# The same scatter, twice

Strike an atom in a crystal hard enough and it flies off, knocking out others. At the end, some sites are empty and as many atoms sit where no site exists: each such couple is a "pair". How much does the number of pairs vary from one cascade to the next?

The curves in (a) and (b) describe a model crystal of identical atoms colliding like billiard balls. An atom needs energy $E_d$ to leave its site, and a moving atom left with less than $E_d$ stops. If it has just knocked a neighbour out, it takes the empty site.

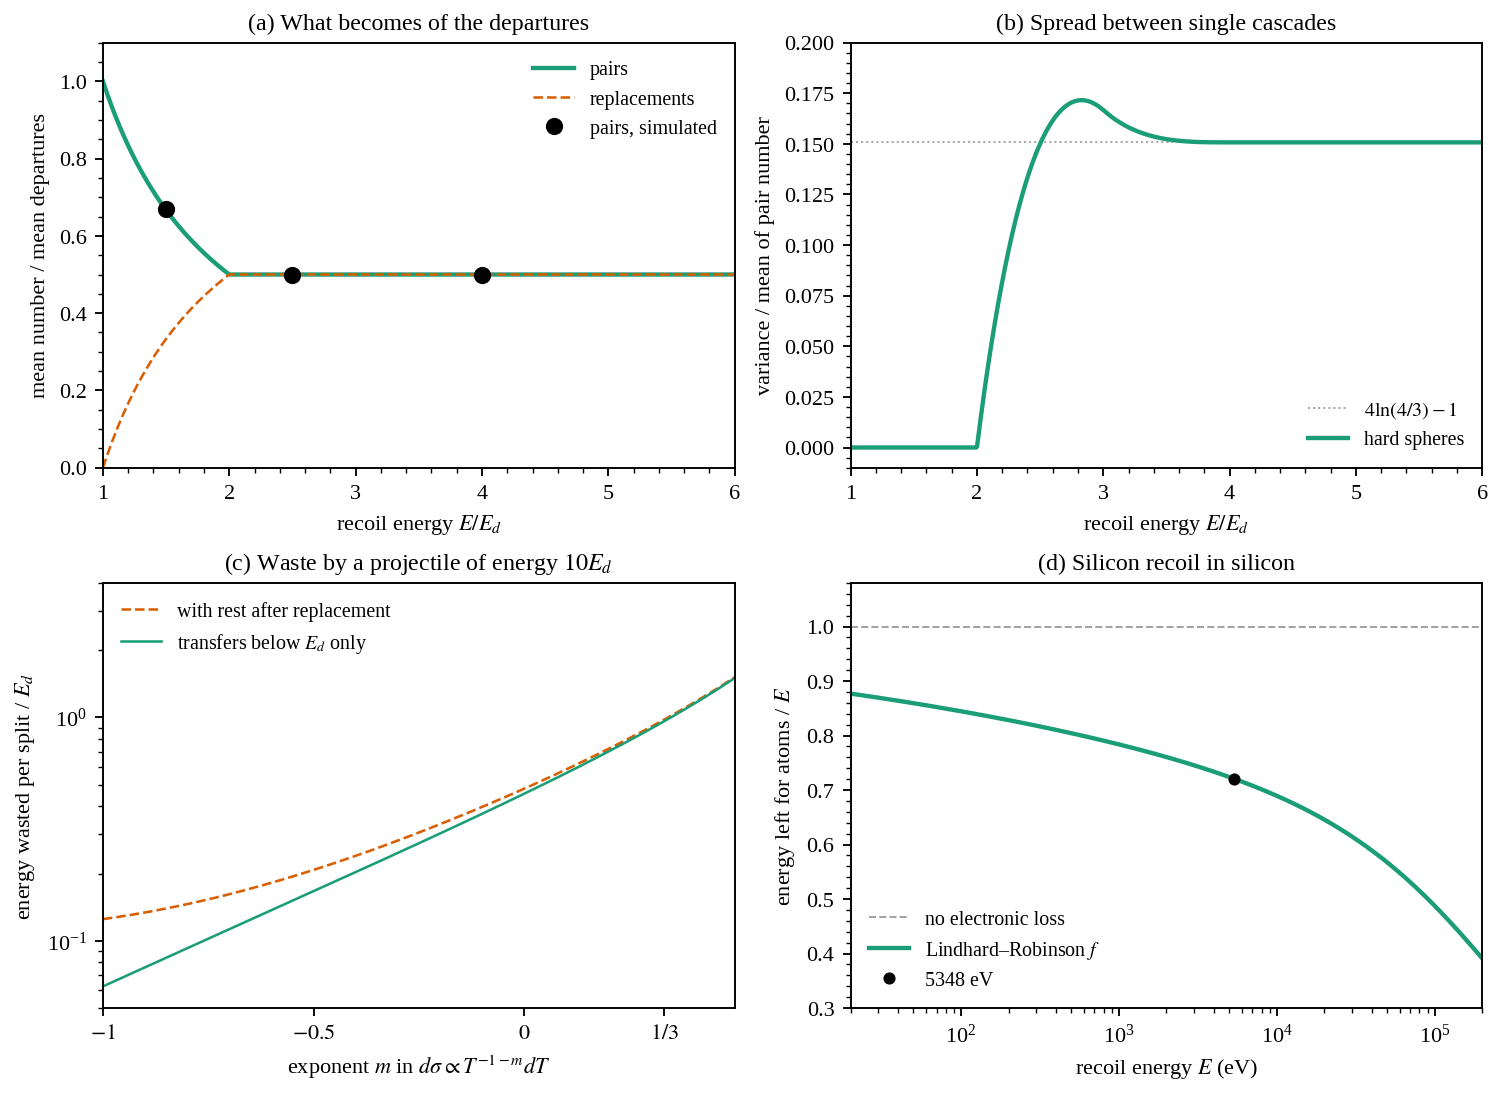

## Half the holes are refilled

In (a), the falling green curve does not mean that damage is shrinking. At $E=1.5E_d$, an average of 1.5 atoms leave their sites, and two thirds of 1.5 is one pair. Up to $2E_d$, every cascade leaves exactly one. Beyond the kink, half of all departures are undone by replacements, so the mean number of pairs is $E/(2E_d)$.

The mean follows this simple law from $2E_d$ onwards. The scatter in (b) takes until about $4E_d$ to settle. On the way, it crosses its final level near $2.5E_d$, and that crossing has a different cause from the plateau.

## Whole numbers, then chance

At $2.5E_d$ the mean is 1.25 pairs, but no cascade can leave a quarter of a pair. Nor can it leave three, because each displaced atom must have begun its last flight with at least $E_d$. So one cascade in four leaves two pairs and the rest leave one. The variance is $0.25\times0.75=0.1875$; divided by 1.25, that gives 0.15, the height of the curve. This is the smallest scatter that whole numbers allow with such a mean.

At $4E_d$ the mean is exactly two. Every cascade could leave two pairs, with no scatter at all. Yet the curve again stands at 0.15, which makes the variance about 0.30. Four pairs would require a cascade that wasted no energy, which has zero probability, so only one, two or three remain. To keep the mean at two, one and three must be equally likely. Each therefore occurs in about 15% of cascades, and two pairs in about 70%. Now the scatter comes from how the collisions happen to share the energy.

It is still small: independent random events would put the ratio at 1, far above the top of the panel.

Real atoms make fewer pairs than this model. They favour gentler collisions, which waste more energy between the useful ones (to the right in (c)), and electrons take a share too: at the dot in (d), about 28% of a silicon atom's energy.